\section{Inferring the fan-in limit of a domino bit line}

A domino OR gate precharges a node to $V_{DD}$ and lets any one of $N$ parallel legs pull it down. Leakage through unselected legs pulls the same node down, and a keeper supplies the current that replaces it. A larger keeper tolerates more leakage but opposes a selected leg more strongly. This section derives the resulting limit on $N$, infers its parameters from readings on a register-file bit line with sixteen read ports, and carries the errors of the readings through to the limit.

\subsection{The model}

The line is at $V_{DD}=1.0$ V and the temperature is $T=383$ K. The model rests on four premises.
\begin{enumerate}
\item The legs are identical. With its source grounded and a static gate voltage $V$ below threshold, an unselected leg carries
\begin{equation}
I_L(V)=I_0\exp\!\left(\frac{V-V_T}{m\phi}\right),\qquad \phi=\frac{k_BT}{q},
\label{eq:leak}
\end{equation}
where $q>0$ is the elementary charge.
\item A selected leg carries a constant current $I_{on}$ while the line voltage $v$ falls from $V_{DD}$ to the switching voltage $V_S$ of the output inverter. Over the same range $I_L$ does not depend on $v$.
\item The keeper is a current limiter. At $v=V_{DD}$ it supplies whatever current is needed, from zero up to a ceiling $I_K$. For $V_S<v<V_{DD}$ it supplies $I_K$. When $v$ reaches $V_S$, it turns off.
\item The ceiling is a fraction of the on-current of one leg, $I_K=\kappa I_{on}$ with $0<\kappa<1$.
\end{enumerate}

Let all $N$ legs be unselected and let each gate carry the same noise voltage $V_n$. If $NI_L(V_n)\le I_K$, the keeper balances the leakage at $v=V_{DD}$, and the line holds for an unlimited time. If $NI_L(V_n)>I_K$, the line of capacitance $C$ obeys
\begin{equation}
C\frac{dv}{dt}=I_K-NI_L(V_n)<0
\end{equation}
until $v$ reaches $V_S$, and the precharged state is lost. The line therefore holds without a time limit if and only if
\begin{equation}
N\le N^*(V_n)=\frac{\kappa I_{on}}{I_L(V_n)}
=\kappa\,\frac{I_{on}}{I_0}\exp\!\left(\frac{V_T-V_n}{m\phi}\right).
\label{eq:limit}
\end{equation}
The largest permitted fan-in is the integer part of $N^*$.

The fraction $\kappa$ also sets the delay. With one selected leg and no other leg on the line, the time from $V_{DD}$ to $V_S$ is
\begin{equation}
t_0=\frac{C(V_{DD}-V_S)}{I_{on}},\qquad
t_1=\frac{C(V_{DD}-V_S)}{(1-\kappa)I_{on}},
\end{equation}
without and with the keeper respectively. Division removes the capacitance and the voltage swing:
\begin{equation}
\kappa=1-\frac{t_0}{t_1}.
\label{eq:kappa}
\end{equation}

\subsection{The readings}

The following values are made up for this exercise and rounded as data are. With the keeper disabled, a meter holds the sixteen-leg line at $V_{DD}$ and reads its total leakage $J_i$ while all gates are at $V_i$. The last column is the logarithm of the leakage per leg in units of $I_1=1\ \mu$A,
\begin{equation}
y_i=\ln\frac{J_i}{16\,I_1}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
\hline
$V_i$ (V) & $J_i$ ($\mu$A) & $y_i$\\
\hline
$0$ & $0.327$ & $-3.890$\\
$0.05$ & $0.928$ & $-2.847$\\
$0.10$ & $2.83$ & $-1.732$\\
$0.15$ & $8.05$ & $-0.687$\\
$0.20$ & $24.6$ & $0.430$\\
\hline
\end{tabular}
\end{center}

The same meter reads $I_{on}=120\ \mu$A for one selected leg. A replica line with a single leg and the same keeper gives $t_0=40.0$ ps with the keeper disabled and $t_1=48.2$ ps with it enabled.

The standard uncertainties are part of the exercise:
\begin{itemize}
\item Each $J_i$ has an independent relative uncertainty $u_L=3$\%.
\item The reading of $I_{on}$ has an independent relative uncertainty $u_I=2$\%.
\item Each time has an independent relative uncertainty $u_t=1$\%.
\item The meter has an unknown gain error, common to all current readings, of relative uncertainty $u_g=2$\%.
\item The gate supply has an unknown offset, common to all $V_i$, of uncertainty $u_V=1$ mV.
\item The temperature has an uncertainty $u_T=1$ K.
\end{itemize}
Errors from different items are independent.

The task is to find the parameters of the model, the limit $N^*$ at a required noise tolerance $V_n=0.18$ V, and the uncertainty of that limit.

\subsection{What the readings determine}

The logarithm of Eq.~\eqref{eq:leak} is a straight line in the gate voltage,
\begin{equation}
y(V)=\ln\frac{I_L(V)}{I_1}=a+bV,\qquad
b=\frac{1}{m\phi},\qquad
a=\ln\frac{I_0}{I_1}-\frac{V_T}{m\phi}.
\label{eq:line}
\end{equation}
The leakage readings fix the two numbers $a$ and $b$, while the model has the three parameters $I_0$, $V_T$ and $m$. For any voltage $s$, the replacement
\begin{equation}
V_T\to V_T+s,\qquad I_0\to I_0\,e^{s/(m\phi)}
\end{equation}
leaves $a$ and $b$ unchanged. The readings cannot separate $I_0$ from $V_T$, so one of them needs a convention. Here $I_0=4\ \mu$A per leg is chosen, which defines $V_T$ as the gate voltage at which the fitted exponential reaches that current.

The fan-in limit needs no such choice. Insertion of Eq.~\eqref{eq:line} into Eq.~\eqref{eq:limit} gives
\begin{equation}
\ln N^*(V_n)=\ln\kappa+\ln\frac{I_{on}}{I_1}-a-bV_n ,
\label{eq:lnN}
\end{equation}
in which every term follows from the readings.

\subsection{The inferred parameters}

Equal relative errors of the $J_i$ are, to first order, equal absolute errors of the $y_i$. Unweighted least squares is then the appropriate fit. With $n=5$ readings, means $\bar V$ and $\bar y$, and $S=\sum_i(V_i-\bar V)^2$, it gives
\begin{equation}
b=\frac{1}{S}\sum_i(V_i-\bar V)\,y_i,\qquad a=\bar y-b\bar V .
\label{eq:fit}
\end{equation}
The results are $b=21.6$ V$^{-1}$ and $a=-3.91$. The leakage of one leg at zero gate voltage is $I_1e^a=20.1$ nA.

The misfit tests the straight line against the stated uncertainty:
\begin{equation}
\chi^2=\frac{1}{u_L^2}\sum_i(y_i-a-bV_i)^2=1.76.
\end{equation}
This is below $n-2=3$, the expected value for a correct two-parameter line whose errors have standard deviation $u_L$.

At the stated temperature $\phi=33.0$ mV, so that
\begin{equation}
m=\frac{1}{b\phi}=1.40,\qquad
V_T=\frac{1}{b}\left(\ln\frac{I_0}{I_1}-a\right)=0.245\ \mathrm{V}.
\end{equation}
All the gate voltages in the table lie below this $V_T$, as the first premise requires. Equation~\eqref{eq:kappa} gives $\kappa=0.170$ and a keeper ceiling $\kappa I_{on}=20.4\ \mu$A.

At $V_n=0.18$ V one leg leaks $0.983\ \mu$A. The limit is
\begin{equation}
N^*=20.8,
\end{equation}
and the central estimate permits 20 legs.

The question can also be turned round. Setting $N^*=16$ in Eq.~\eqref{eq:lnN} gives the largest noise voltage that sixteen legs tolerate,
\begin{equation}
V_{16}=\frac{1}{b}\left(\ln\frac{\kappa I_{on}}{16\,I_1}-a\right)=0.192\ \mathrm{V}.
\label{eq:v16}
\end{equation}
This voltage lies within the range of the readings, so neither answer extrapolates the fitted line.

\subsection{How the errors carry through}

Let $\Delta$ denote estimate minus true value, to first order in the errors. The errors are $\varepsilon_i$ in $y_i$ from the independent part of $J_i$, $\eta$ in $\ln I_{on}$, $\tau_0$ and $\tau_1$ in $\ln t_0$ and $\ln t_1$, and $\gamma$ in the logarithm of every current from the meter gain. The true gate voltages are $V_i+\delta$.

\paragraph{The fitted line.} An offset $\delta$ turns the true relation into $y_i=a+b(V_i+\delta)$, which raises the fitted line by $b\delta$ and leaves its slope unchanged. The gain error raises the line by $\gamma$. With Eq.~\eqref{eq:fit},
\begin{equation}
\Delta y(V)=\bar\varepsilon+(V-\bar V)\,\Delta b+b\delta+\gamma,\qquad
\Delta b=\frac{1}{S}\sum_i(V_i-\bar V)\,\varepsilon_i .
\label{eq:dy}
\end{equation}
The mean $\bar\varepsilon$ has variance $u_L^2/n$, and $\Delta b$ has variance $u_L^2/S$. Their covariance is $u_L^2\sum_i(V_i-\bar V)/(nS)=0$. The independent errors thus contribute to $y(V)$ the variance
\begin{equation}
u_L^2\,h(V),\qquad h(V)=\frac1n+\frac{(V-\bar V)^2}{S},
\label{eq:h}
\end{equation}
which is smallest at the mean voltage of the readings.

In contrast, the errors of $a$ and $b$ are correlated. Since $a=\bar y-b\bar V$, their covariance from the independent errors is $-u_L^2\bar V/S$. At $V_n$, Eq.~\eqref{eq:h} gives an uncertainty of 2.0\% in the leakage. Adding the variances of $a$ and $bV_n$ as if they were independent would give 4.1\%.

\paragraph{The keeper fraction.} From Eq.~\eqref{eq:kappa}, $\Delta\kappa=-(t_0/t_1)(\tau_0-\tau_1)$. Since $t_0/t_1=1-\kappa$,
\begin{equation}
\Delta\ln\kappa=-\frac{1-\kappa}{\kappa}\,(\tau_0-\tau_1).
\label{eq:dk}
\end{equation}
A scale error common to both times cancels. Independent errors are multiplied by $(1-\kappa)/\kappa=4.88$, because $\kappa$ is obtained from the small difference between two delays.

\paragraph{The fan-in limit.} Equations~\eqref{eq:lnN}, \eqref{eq:dy} and \eqref{eq:dk} combine to
\begin{equation}
\Delta\ln N^*=-\frac{1-\kappa}{\kappa}(\tau_0-\tau_1)+\eta-\bar\varepsilon-(V_n-\bar V)\Delta b-b\delta .
\end{equation}
The meter gain $\gamma$ has cancelled, since $N^*$ depends on a ratio of two currents read by the same meter. The temperature is absent as well, because $m$ and $T$ enter the limit through the fitted slope $b$. The variance is
\begin{equation}
u^2(\ln N^*)=2\left(\frac{1-\kappa}{\kappa}\right)^{\!2}u_t^2+u_I^2+u_L^2\,h(V_n)+b^2u_V^2 .
\label{eq:uN}
\end{equation}

\begin{center}
\begin{tabular}{lc}
\hline
Source & Contribution to $u(\ln N^*)$ (\%)\\
\hline
Discharge times & 6.9\\
On-current & 2.0\\
Leakage readings & 2.0\\
Gate offset & 2.2\\
Root of the sum of squares & 7.8\\
\hline
\end{tabular}
\end{center}

The discharge times account for more than half of the variance.

\paragraph{The other parameters.} Neither the gain nor the offset changes the slope, so $m=1/(b\phi)$ has the relative variance $u_L^2/(b^2S)+u_T^2/T^2$. A shift $\Delta y$ of the fitted line at $V_T$ moves the threshold by $-\Delta y(V_T)/b$, and here the gain does not cancel:
\begin{equation}
u(V_T)=\frac1b\sqrt{u_L^2\,h(V_T)+b^2u_V^2+u_g^2}.
\end{equation}
For the tolerated noise, Eq.~\eqref{eq:v16} states that $\ln N^*(V_{16})=\ln 16$. Since $\ln N^*$ has slope $-b$ in the noise voltage, $u(V_{16})=u(\ln N^*)/b$, with Eq.~\eqref{eq:uN} evaluated at $V_{16}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Estimate & Standard uncertainty\\
\hline
$m$ & 1.40 & 0.013\\
$V_T$ (V), for the chosen $I_0$ & 0.245 & 0.0020\\
$\kappa$ & 0.170 & 0.012\\
$N^*$ at the required $V_n$ & 20.8 & 1.6\\
$V_{16}$ (V) & 0.192 & 0.0036\\
\hline
\end{tabular}
\end{center}

\subsection{The decision}

A design rule should not spend the uncertainty as if it were margin. Let the rule be to lower $\ln N^*$ by three standard uncertainties before taking the integer part:
\begin{equation}
N_{\mathrm{safe}}=\left\lfloor N^*e^{-3u(\ln N^*)}\right\rfloor=16.
\end{equation}
The sixteen ports pass, and a seventeenth would not. The central estimate alone would have admitted 20. The difference between the two counts is the price of the measurement errors, and more precise readings can recover part of it.

How much noise tolerance does the design rule give up at sixteen ports? The plot shows $N^*$ and the lowered limit $N^*e^{-3u(\ln N^*)}$, before the integer part is taken, against the noise voltage $V_n$, with the readings and their stated uncertainties held fixed. The central estimate falls to sixteen legs at $V_{16}=0.192$ V, whereas the lowered limit does so only just above the required 0.18 V.

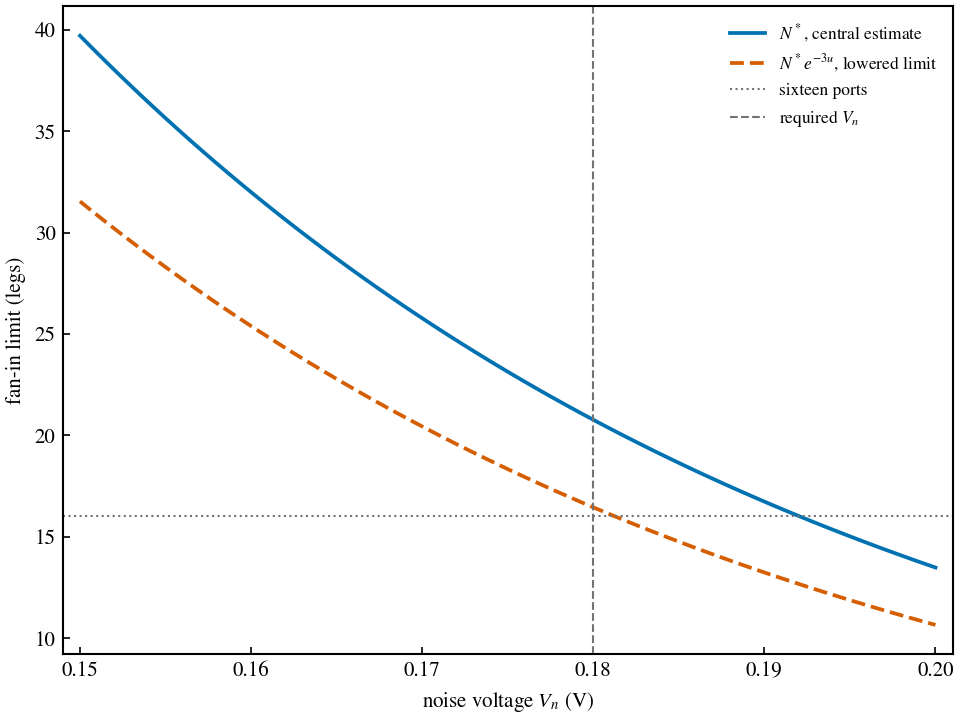

\subsection*{Problems}

\paragraph{1.} The keeper ceiling $I_K$ is read directly with the same meter, with independent relative uncertainty $u_I$, and the reading equals the value inferred above. Find the new uncertainty of $\ln N^*$ and the new $N_{\mathrm{safe}}$.

\emph{Solution.} Now $N^*=I_K/I_L(V_n)$, so neither the times nor $I_{on}$ enter. The gain still cancels, and
\begin{equation}
u^2(\ln N^*)=u_I^2+u_L^2h(V_n)+b^2u_V^2 .
\end{equation}
This gives $u(\ln N^*)=3.6$\% and $N_{\mathrm{safe}}=18$.

\paragraph{2.} A line with 24 ports is to hold at the same $V_n$. By what factor does the smallest sufficient keeper lengthen the discharge by one selected leg, if the leakage of the other legs is left out of the delay? Use the central estimates.

\emph{Solution.} The smallest sufficient fraction is $\kappa=24\,I_L(V_n)/I_{on}=0.197$. By Eq.~\eqref{eq:kappa} the factor is $t_1/t_0=1/(1-\kappa)=1.24$. The capacitance of the longer line cancels, because both times refer to the same line.

\paragraph{3.} The convention for $I_0$ is doubled. Find the changes of $V_T$ and $N^*$.

\emph{Solution.} With $a$ and $b$ fixed, $V_T$ rises by $(\ln 2)/b=32.1$ mV. In Eq.~\eqref{eq:limit} the exponential doubles while $1/I_0$ halves, so $N^*$ is unchanged.